# Response of an impurity level in encapsulated WS₂

**Question.** A monolayer of WS₂ lies between two thick hBN crystals. A singly charged donor in the layer binds one electron. How does the binding energy $E_b$ respond, in sign and in size, when one of the following is changed and the rest is held fixed?

1. The upper hBN crystal is removed.
2. Both hBN crystals are removed.
3. The electron mass is raised by a factor 1.5.
4. The polarisability of the layer is raised by a factor 1.5.

## Model and binding energy

Hartree atomic units are used: $m$ is in electron masses, lengths are in bohr and energies in hartree. $E_b>0$ is measured down from the band edge. The electron has an isotropic parabolic band. The layer is a sheet at $z=0$ with polarisability $\alpha$ per area, between isotropic half-spaces of dielectric constants $\varepsilon_t$ and $\varepsilon_b$.

A charge density $\sigma_q$ in the sheet produces a potential $\phi_q e^{-q|z|}$, and the sheet adds the induced charge $-\alpha q^2\phi_q$. The jump of the displacement field gives

$$(\varepsilon_t+\varepsilon_b)\,q\,\phi_q=4\pi(\sigma_q-\alpha q^2\phi_q).$$

Hence

$$\phi_q=\frac{2\pi\sigma_q}{q\,\varepsilon(q)},\qquad \varepsilon(q)=\kappa+r_0q,\qquad \kappa=\frac{\varepsilon_t+\varepsilon_b}{2},\qquad r_0=2\pi\alpha .$$

For a constant $\varepsilon$, the two-dimensional Coulomb problem has the ground-state binding energy $2m/\varepsilon^2$ and the mean radius $a=\varepsilon/(2m)$. The model replaces $\varepsilon(q)$ by its average over the disk $q<1/a$:

$$\varepsilon=2a^2\int_0^{1/a}q\,(\kappa+r_0q)\,dq=\kappa+\frac{2r_0}{3a}.$$

Inserting $a=\varepsilon/(2m)$ makes the average self-consistent:

$$\varepsilon^2-\kappa\varepsilon=\frac{4mr_0}{3},\qquad \varepsilon=\frac{\kappa+s}{2},\qquad s=\sqrt{\kappa^2+\frac{16mr_0}{3}} .$$

The binding energy is therefore

$$E_b=\frac{2m}{\varepsilon^2}=\frac{8m}{\left[\kappa+\sqrt{\kappa^2+16mr_0/3}\,\right]^2}.$$

For a free-standing layer, $\kappa=1$, the root is $\sqrt{1+32\pi\alpha m/3}$.

## Prediction by reasoning

**Less hBN.** A smaller $\kappa$ weakens the screening, so $E_b$ rises. The sheet's own screening remains, and the contracting orbit samples larger $q$, where that screening is stronger. The rise is thus smaller than the factor $\kappa^{-2}$ would give.

**Heavier electron.** The orbit contracts and $E_b$ rises. The contraction again brings in stronger screening, so $E_b$ grows more slowly than $m$.

**More polarisable layer.** The screening grows and $E_b$ falls. The orbit expands, which offsets part of the increase.

The sizes follow from one number,

$$\eta=\frac{\kappa}{s}=\left(1+\frac{16mr_0}{3\kappa^2}\right)^{-1/2},\qquad 0<\eta<1 .$$

Differentiating the quadratic equation for $\varepsilon$, with $2\varepsilon-\kappa=s$, gives

$$\frac{\partial\ln E_b}{\partial\ln\kappa}=-2\eta,\qquad
\frac{\partial\ln E_b}{\partial\ln m}=\eta,\qquad
\frac{\partial\ln E_b}{\partial\ln r_0}=-(1-\eta).$$

For a finite change, a power law with $\eta$ frozen at its starting value gives an estimate. Its error has a predictable sign:

- Lowering $\kappa$ lowers $\eta$, so the estimate exaggerates the rise.
- Raising $m$ lowers $\eta$, so the estimate exaggerates this rise too.
- Raising $r_0$ also lowers $\eta$, which makes $1-\eta$ larger, so the estimate understates the fall.

## Calculation

The layer's polarisability is modelled by a slab of thickness $d=c/2$, since the 2H cell holds two layers. The compiled lattice constant of bulk 2H WS₂ is $c=$ 1.23 nm (arXiv:1605.07067). With an assumed in-plane dielectric constant $\varepsilon_\parallel=$ 14, the slab has $\alpha=(\varepsilon_\parallel-1)d/(4\pi)$, and so

$$r_0=\frac{(\varepsilon_\parallel-1)\,c}{4},$$

which is 4.00 nm. The mass $m=$ 0.3 and the dielectric constant 4 of the hBN half-spaces are assumed as well. The energies below are those of this model.

The encapsulated layer has $\varepsilon=$ 7.85, a mean orbit radius of 0.693 nm, $\eta=$ 0.342 and $E_b=$ 265 meV. Removing the upper crystal changes $\kappa$ to 2.50; removing both changes it to 1.

| Change | Factor in $E_b$, frozen $\eta$ | Factor in $E_b$, full formula | New $E_b$ (meV) |
|---|---:|---:|---:|
| Upper hBN removed | 1.38 | 1.30 | 344 |
| Both hBN removed | 2.58 | 1.70 | 450 |
| Mass raised | 1.15 | 1.14 | 300 |
| Polarisability raised | 0.766 | 0.757 | 200 |

All four signs agree with the reasoning, and each estimate errs on the predicted side. If the screening were the constant $\kappa$ alone, removing both crystals would multiply $E_b$ by 16.0.

Lowering $\kappa$ lowers $\eta$, so the estimate with frozen $\eta$ exaggerates the rise of $E_b$. The plot shows the factor in $E_b$ relative to the encapsulated layer as a function of $\kappa$, with $m=$ 0.3 and $r_0=$ 4.00 nm held fixed. From their common starting point at $\kappa=$ 4, the three curves separate as $\kappa$ falls: the full formula rises least, the frozen-$\eta$ estimate lies above it, and constant screening rises far more steeply.

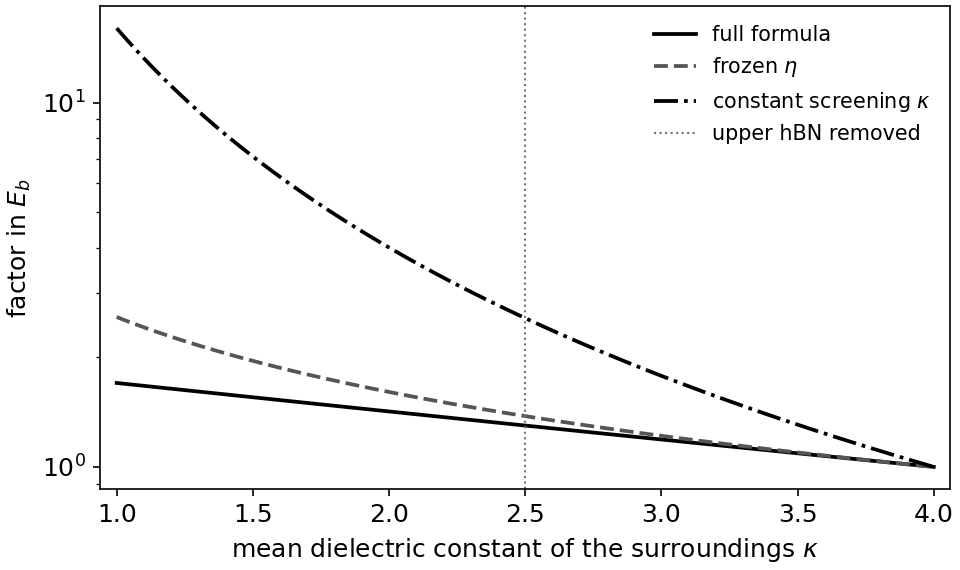

## The excited level responds more strongly

For the $n$th $s$ state at constant $\varepsilon$, the binding energy is $2m/[(2n-1)^2\varepsilon^2]$. The mean radius is $\ell_n\varepsilon/(2m)$ with $\ell_n=3n(n-1)+1$. Averaging $\varepsilon(q)$ over $q<1/\langle r\rangle_n$ repeats the earlier algebra with $r_0$ replaced by $r_0/\ell_n$:

$$E_n=\frac{8m}{(2n-1)^2\left[\kappa+s_n\right]^2},\qquad s_n=\sqrt{\kappa^2+\frac{16mr_0}{3\ell_n}} .$$

A larger orbit samples smaller $q$, so each level has its own dielectric constant and the series is not a Rydberg series. Constant screening would give $E_1/E_2=9$; the encapsulated layer gives 3.48.

The sensitivity to the surroundings is $\partial\ln E_n/\partial\ln\kappa=-2\kappa/s_n$. Since $s_n$ decreases with $n$, higher levels respond more strongly. Removing both crystals should therefore reduce $E_1/E_2$. The calculation confirms this: $E_2$ rises from 76.0 to 261 meV, a factor of 3.43, and the ratio falls to 1.73.

## How far can a heavier mass raise the level?

Because $\varepsilon^2>4mr_0/3$, the orbit-averaged formula obeys

$$E_b<\frac{3}{2r_0}=\frac{3}{4\pi\alpha},$$

and approaches this mass-independent value when $mr_0\gg\kappa^2$. For the present $r_0$ it is 539 meV.

This ceiling belongs to the averaging, not to the Hamiltonian with the potential

$$V(r)=-\int_0^\infty\frac{J_0(qr)}{\kappa+r_0q}\,dq .$$

For $\kappa r\ll r_0$ this becomes

$$V(r)\simeq\frac1{r_0}\left[\ln\frac{\kappa r}{2r_0}+\gamma\right],$$

where $\gamma$ is Euler's constant. Setting $r=\rho\sqrt{r_0/m}$ turns the Hamiltonian into

$$r_0H\simeq-\tfrac12\nabla_\rho^2+\ln\rho-\tfrac12\ln\frac{mr_0}{\kappa^2}-\ln2+\gamma .$$

The mass now appears in an additive constant alone. For $mr_0\gg\kappa^2$ the binding energy of this Hamiltonian thus keeps rising as $\ln m/(2r_0)$, whereas the averaged formula levels off. Both give the same sign for the response to mass, but in this limit the averaged formula understates its size.